Dear colleague,

A hydrogen atom of a process gas sits in blackbody radiation at 6000 K. How often per second does the field lift it from 1s to 2p? The spectral energy density $u$ at the transition frequency fixes the answer. For two discrete states $i$ and $f$ the rate is

$$W_{fi}=\frac{\pi\,|\mathbf d_{fi}|^2}{3\varepsilon_0\hbar^2}\,u(\omega_0),$$

and for two levels with $g_1$ and $g_2$ states the Einstein coefficients obey $g_1B_{12}=g_2B_{21}$. I derive both below, then put in the hydrogen numbers.

## Premises and conventions

I use SI units, and $u(\omega)$ is the energy density per unit *angular* frequency.

1. The atom has discrete states of energies $E_i\neq E_f$. I write $\omega_{fi}=(E_f-E_i)/\hbar$ and $\omega_0=|\omega_{fi}|$. The coupling is $-\mathbf d\cdot\mathbf E(t)$, with $\mathbf d$ the dipole operator and $\mathbf E$ the field at the nucleus.
2. The field is classical, a sum of travelling plane waves in vacuum,
$$\mathbf E(t)=\sum_k \mathbf p_k\,\mathcal E_k\cos(\omega_kt+\varphi_k),$$
with real unit polarisation vectors $\mathbf p_k$ and fixed real amplitudes $\mathcal E_k$. The phases $\varphi_k$ are independent and uniform on $[0,2\pi)$.
3. The field is isotropic and unpolarised. At each frequency all propagation directions, and both perpendicular polarisations for each direction, carry equal energy.
4. The modes lie so densely that sums over them become integrals. The total energy density $U=\int_0^\infty u\,d\omega$ is finite, $u(\omega_0)>0$, and $u$ has a continuous second derivative around $\omega_0$.
5. The transition amplitude is taken to first order in the field, which requires a transition probability much smaller than 1. Spontaneous emission is absent from this amplitude and enters later through thermal equilibrium.

## The amplitude

Let the atom be in state $i$ at $t=0$. In the interaction picture, first-order perturbation theory gives the amplitude of state $f$:

$$b_f(t)=\frac{i}{\hbar}\int_0^t \mathbf d_{fi}\cdot\mathbf E(t')\,\mathrm e^{i\omega_{fi}t'}dt'.$$

Splitting each cosine into two exponentials leaves the elementary integral

$$G_t(x)=\int_0^t\mathrm e^{ixt'}dt'=\mathrm e^{ixt/2}\,\frac{\sin(xt/2)}{x/2},$$

so that

$$b_f=\frac{i}{2\hbar}\sum_k\mathcal E_k\,(\mathbf d_{fi}\cdot\mathbf p_k)\left[\mathrm e^{i\varphi_k}G_t(\omega_{fi}+\omega_k)+\mathrm e^{-i\varphi_k}G_t(\omega_{fi}-\omega_k)\right].$$

## Why probabilities add

The square $|b_f|^2$ is a double sum over modes $k$ and $l$. Its terms carry one of two kinds of phase factor. Independence and uniformity of the phases give

$$\langle\mathrm e^{i(\varphi_k-\varphi_l)}\rangle=\delta_{kl},\qquad \langle\mathrm e^{\pm i(\varphi_k+\varphi_l)}\rangle=0 .$$

The first average removes interference between different modes. The second also holds for $k=l$, and it removes interference between the two exponentials of one mode. What remains is a sum of probabilities. With

$$F_t(x)=|G_t(x)|^2=\frac{\sin^2(xt/2)}{(x/2)^2},$$

which is even in $x$, the phase-averaged probability is

$$P(t)=\frac{1}{4\hbar^2}\sum_k\mathcal E_k^2\,|\mathbf d_{fi}\cdot\mathbf p_k|^2\left[F_t(\omega_k-\omega_0)+F_t(\omega_k+\omega_0)\right].\tag{1}$$

The bracket is the same for $\omega_{fi}=+\omega_0$ and for $\omega_{fi}=-\omega_0$. Absorption and stimulated emission between the same two states therefore have equal probabilities, since $|\mathbf d_{if}|^2=|\mathbf d_{fi}|^2$ for the Hermitian operator $\mathbf d$.

## Directions and polarisations

Take a propagation direction $\mathbf n$. Its two polarisation vectors and $\mathbf n$ form an orthonormal basis, so the mean over the two polarisations is

$$\tfrac12\left(|\mathbf d_{fi}|^2-|\mathbf n\cdot\mathbf d_{fi}|^2\right).$$

Here $|\mathbf d_{fi}|^2=|d_x|^2+|d_y|^2+|d_z|^2$ is summed over the components of the matrix element. Over all directions $\langle n_an_b\rangle=\delta_{ab}/3$, because the average is isotropic and $\mathbf n$ has unit length. Hence $\langle|\mathbf n\cdot\mathbf d_{fi}|^2\rangle=|\mathbf d_{fi}|^2/3$, and

$$\langle|\mathbf d_{fi}\cdot\mathbf p|^2\rangle=\tfrac12\left(1-\tfrac13\right)|\mathbf d_{fi}|^2=\tfrac13|\mathbf d_{fi}|^2.\tag{2}$$

This is the origin of the 3 in the denominator of the rate.

## From amplitudes to energy density

In a plane wave in vacuum the electric and magnetic energy densities are equal, so together they are $\varepsilon_0\mathcal E_k^2\cos^2(\cdot)$. The phase average is $\varepsilon_0\mathcal E_k^2/2$. Cross terms between modes vanish as before. The modes in an interval $d\omega$ therefore satisfy

$$\sum_{k\in d\omega}\mathcal E_k^2=\frac{2}{\varepsilon_0}\,u(\omega)\,d\omega.\tag{3}$$

Inserting (2) and (3) into (1) gives

$$P(t)=\frac{|\mathbf d_{fi}|^2}{6\varepsilon_0\hbar^2}\,J(t),\qquad J(t)=\int_0^\infty u(\omega)\left[F_t(\omega-\omega_0)+F_t(\omega+\omega_0)\right]d\omega.\tag{4}$$

## Why the rate is constant

First, the area under $F_t$. With $y=xt/2$,

$$\int_{-\infty}^{\infty}F_t(x)\,dx=4t\int_0^\infty\frac{\sin^2y}{y^2}\,dy .$$

Integration by parts gives $\int_0^Y y^{-2}\sin^2y\,dy=\mathrm{Si}(2Y)-Y^{-1}\sin^2Y$, where $\mathrm{Si}$ is the sine integral. This tends to $\pi/2$ as $Y\to\infty$. The area is therefore $2\pi t$.

Next, I compare $J$ with $2\pi u_0t$, where $u_0=u(\omega_0)$. Choose a half-width $\delta<\omega_0$. Since $F_t$ is even, the difference is

$$\begin{aligned}J-2\pi u_0t={}&\int_0^\delta\left[u(\omega_0+x)+u(\omega_0-x)-2u_0\right]F_t(x)\,dx\\&+\int_{\omega>0,\;|\omega-\omega_0|>\delta}u(\omega)F_t(\omega-\omega_0)\,d\omega\\&+\int_0^\infty u(\omega)F_t(\omega+\omega_0)\,d\omega-2u_0\int_\delta^\infty F_t(x)\,dx .\end{aligned}$$

Every term is bounded independently of time, because $F_t(x)\le4/x^2$. Let $M$ be an upper bound of $|u''|$ for $|\omega-\omega_0|\le\delta$. By Taylor's theorem the square bracket is at most $Mx^2$ in magnitude. The four terms then give

$$|J-2\pi u_0t|\le 4M\delta+\frac{4U}{\delta^2}+\frac{4U}{\omega_0^2}+\frac{8u_0}{\delta}\equiv 2\pi u_0\,t_* .\tag{5}$$

The last identity defines an onset time $t_*$. Dividing (4) by $t$ gives

$$\frac{P(t)}{t}\;\longrightarrow\;W_{fi}=\frac{|\mathbf d_{fi}|^2}{6\varepsilon_0\hbar^2}\,2\pi u_0=\frac{\pi|\mathbf d_{fi}|^2}{3\varepsilon_0\hbar^2}\,u(\omega_0),\qquad \left|\frac{P(t)}{W_{fi}t}-1\right|\le\frac{t_*}{t}.\tag{6}$$

The limit refers to the first-order expression. For $t\gg t_*$ that expression is close to $W_{fi}t$ by the bound in (6), and premise 5 then requires $W_{fi}t\ll1$. The continuum needed for a constant rate is supplied here by the field frequencies, while both atomic states are discrete.

## Levels and the B coefficients

Let level 1 be the lower one, with $g_1$ states, and level 2 the upper one, with $g_2$ states. Within each level the states are equally populated and have no mutual coherence. The rate per atom is then summed over final states and averaged over initial states. Define

$$S=\sum_{i\in1}\sum_{f\in2}|\mathbf d_{fi}|^2 .$$

With rates written as $W_{12}=B_{12}u(\omega_0)$ upwards and $W_{21}=B_{21}u(\omega_0)$ downwards, (6) gives

$$B_{12}=\frac{\pi S}{3\varepsilon_0\hbar^2g_1},\qquad B_{21}=\frac{\pi S}{3\varepsilon_0\hbar^2g_2},\qquad g_1B_{12}=g_2B_{21}.\tag{7}$$

The double sum is the same in both directions. The two coefficients differ through the averaging over initial states.

## What equilibrium adds

The illustration needs the spontaneous rate $A_{21}$ as well, to limit the time over which (6) may be used. Einstein's argument supplies it. Let the atoms be in equilibrium with radiation at temperature $T$, and let the traffic between levels 1 and 2 balance by itself:

$$N_1B_{12}u=N_2\left(B_{21}u+A_{21}\right).$$

Boltzmann's law gives $N_2/N_1=(g_2/g_1)\,\mathrm e^{-\xi}$ with $\xi=\hbar\omega_0/k_BT$. Planck's law, without zero-point energy, is

$$u(\omega)=\frac{\hbar\omega^3}{\pi^2c^3}\,\frac{1}{\mathrm e^{\hbar\omega/k_BT}-1}.$$

Using (7), $N_1B_{12}/N_2=\mathrm e^{\xi}B_{21}$, and therefore

$$A_{21}=B_{21}u(\omega_0)\left(\mathrm e^{\xi}-1\right)=\frac{\hbar\omega_0^3}{\pi^2c^3}\,B_{21}.\tag{8}$$

The temperature has cancelled.

## The Lyman-alpha matrix element

I take the nonrelativistic hydrogen atom with a fixed proton and no spin. Level 1 is 1s with $g_1=1$, and level 2 is 2p with $g_2=3$. With $E_h$ the Hartree energy, the level energies $-E_h/(2n^2)$ give $\hbar\omega_0=\tfrac38E_h$.

With $a_0$ the Bohr radius, the normalised wavefunctions are

$$\psi_{1s}=\frac{\mathrm e^{-r/a_0}}{\sqrt{\pi a_0^3}},\qquad \psi_{2p_z}=\frac{r\cos\theta\;\mathrm e^{-r/2a_0}}{4\sqrt{2\pi a_0^5}} .$$

The angular integral of $\cos^2\theta$ is $4\pi/3$, and the radial one is $\int_0^\infty r^4\mathrm e^{-3r/2a_0}dr=4!\,(2a_0/3)^5$. Thus

$$\langle2p_z|z|1s\rangle=\frac{1}{4\sqrt2\,\pi a_0^4}\cdot\frac{4\pi}{3}\cdot4!\left(\frac{2a_0}{3}\right)^5=\frac{2^7\sqrt2}{3^5}\,a_0 .$$

The states $2p_x$ and $2p_y$ contribute the same square through $x$ and $y$, and the other components vanish by reflection symmetry. With $e$ the elementary charge,

$$S=3e^2\left(\frac{2^7\sqrt2}{3^5}\right)^2a_0^2=\frac{2^{15}}{3^9}\,e^2a_0^2.\tag{9}$$

Equations (7) to (9), together with $e^2=4\pi\varepsilon_0\alpha\hbar c$ and $\omega_0=\tfrac38\alpha c/a_0$, also give the compact form $A_{21}=(2/3)^8\alpha^4c/a_0$, where $\alpha$ is the fine-structure constant.

## The onset time for a Planck spectrum

To evaluate (5), set $y=\omega/\omega_0$ and $\eta=\delta/\omega_0=1/4$. The scaled spectrum is

$$\frac{u(\omega_0y)}{u_0}=\frac{y^3(\mathrm e^\xi-1)}{\mathrm e^{\xi y}-1}=(\mathrm e^\xi-1)\sum_{n=1}^\infty y^3\mathrm e^{-n\xi y}.$$

Integrating term by term gives $U=\rho\,u_0\omega_0$ with

$$\rho=(\mathrm e^\xi-1)\sum_{n=1}^\infty\frac{6}{n^4\xi^4}=\frac{\pi^4}{15}\,\frac{\mathrm e^\xi-1}{\xi^4}.$$

For the curvature, each term has the second derivative $(6y-6n\xi y^2+n^2\xi^2y^3)\,\mathrm e^{-n\xi y}$. I replace the minus sign by a plus to obtain an upper bound of its magnitude. Each product $y^j\mathrm e^{-n\xi y}$ with $j\le3$ falls with $y$ once $y>3/\xi$. Here $3/\xi$ is 0.152, below the lower edge $y_1=1-\eta$, so the bound is largest at $y_1$. Summing the series with $q=\mathrm e^{-\xi y_1}$ gives $M=m\,u_0/\omega_0^2$, where

$$m=(\mathrm e^\xi-1)\left[\frac{6y_1q}{1-q}+\frac{6\xi y_1^2q}{(1-q)^2}+\frac{\xi^2y_1^3q(1+q)}{(1-q)^3}\right].$$

Equation (5) becomes

$$t_*=\frac{2}{\pi\omega_0}\left[m\eta+\frac{\rho}{\eta^2}+\rho+\frac2\eta\right].\tag{10}$$

## Hydrogen at the stated temperature

The field temperature is 6000 K. The formulas above then give:

| Quantity | Value |
|---|---|
| Transition energy $\hbar\omega_0$ | 10.20 eV |
| Wavelength $2\pi c/\omega_0$ | 121.5 nm |
| $\xi=\hbar\omega_0/k_BT$ | 19.74 |
| $u(\omega_0)$ | 3.97 × 10⁻²¹ J s m⁻³ |
| $B_{12}$ | 1.27 × 10²¹ m³ J⁻¹ s⁻² |
| $B_{21}$ | 4.24 × 10²⁰ m³ J⁻¹ s⁻² |
| Absorption rate $W_{12}$ | 5.05 s⁻¹ |
| Stimulated emission rate $W_{21}$ | 1.68 s⁻¹ |
| Spontaneous rate $A_{21}$ | 6.27 × 10⁸ s⁻¹ |
| Onset time $t_*$ from (10) | 11.5 ps |

The time window can now be checked. The bound in (6) needs $t\gg t_*$, and leaving spontaneous decay out of the amplitude needs $A_{21}t\ll1$. At the intermediate time $t=\sqrt{t_*/A_{21}}$, which is 135 ps, both $t_*/t$ and $A_{21}t$ equal $\sqrt{A_{21}t_*}$, or 0.0848. The window is therefore open, and the condition $W_{12}t\ll1$ holds within it because $W_{12}<A_{21}$.

So a ground-state atom in this field absorbs at a rate of 5.05 s⁻¹. An atom in 2p undergoes stimulated emission at one third of that rate, as $g_1B_{12}=g_2B_{21}$ demands.

The plot below shows the three rates against the field temperature, with the transition frequency and the matrix element of Lyman-alpha held fixed. Around 6000 K the absorption rate climbs steeply with temperature, and stimulated emission stays at one third of it throughout. Stimulated emission reaches the constant spontaneous rate only at 1.71 × 10⁵ K, where $\mathrm e^\xi=2$.

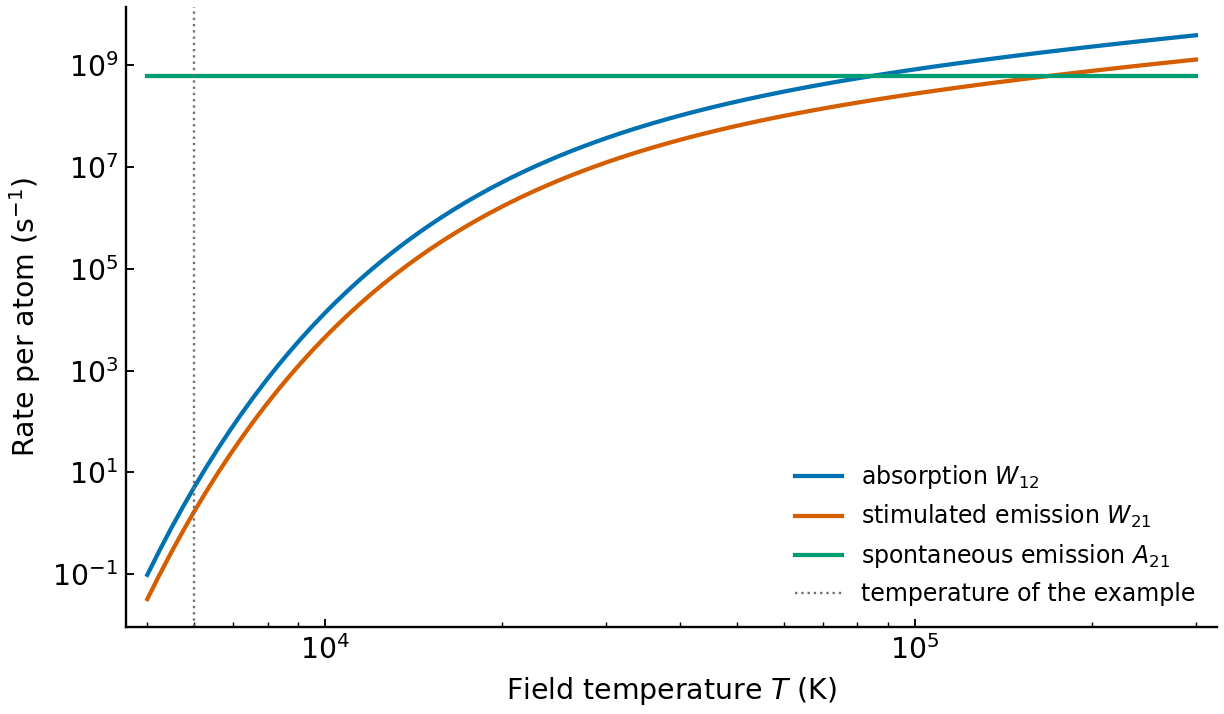

